A vibration fed into one edge of a crystalline strip does not simply spread over the width. It can cross to the opposite edge and return, because it travels as a superposition of transverse modes with different wave numbers. The example is a harmonic model: a square lattice four equal atoms wide, with free edges, one displacement per atom and no reflection from the far end. Atom 1 of slice 0 is driven steadily at $\omega=1.2\sqrt{k/m}$, where $k$ is the spring constant and $m$ the atomic mass.

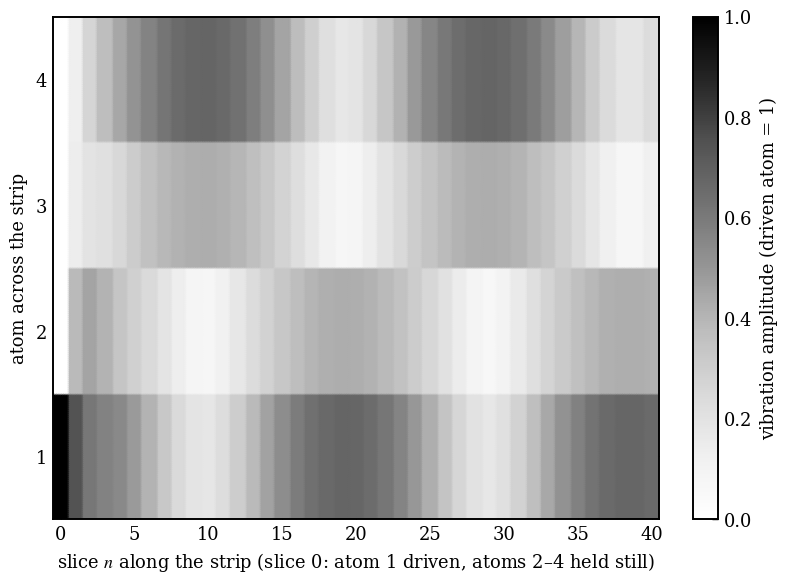

Confining the motion to a single atom at slice 0 requires all four transverse modes. At this frequency two of them are closed: they decay within a few slices and carry no energy onward. The vibration that continues is made of the other two, the uniform mode and the mode in which opposite edges move in antiphase.

These start in step at atom 1. Farther on they drift apart in phase, until they oppose each other in the bottom row and reinforce each other in the top row. The vibration has changed edges. It is back at atom 1 after about 19 slices, so the two wave numbers differ by $2\pi/19\approx0.33$ radians per slice.

The shades also give the strength of each mode. Along the bottom row, beyond the first few slices, the amplitude swings between about 0.7 (sum of the two modes) and 0.2 (their difference). The modes therefore contribute about 0.45 and 0.25 at this atom. Half the sum and half the difference of the extremes in row 2 give another pair, and the value common to both rows belongs to the uniform mode, which moves every atom equally.

On its return the vibration lacks about 0.3 of the driven amplitude. This is not friction, which the model does not contain: the missing part is the closed modes' share, left behind near the source. The second return, near the right-hand end of the bottom row, is accordingly as dark as the first.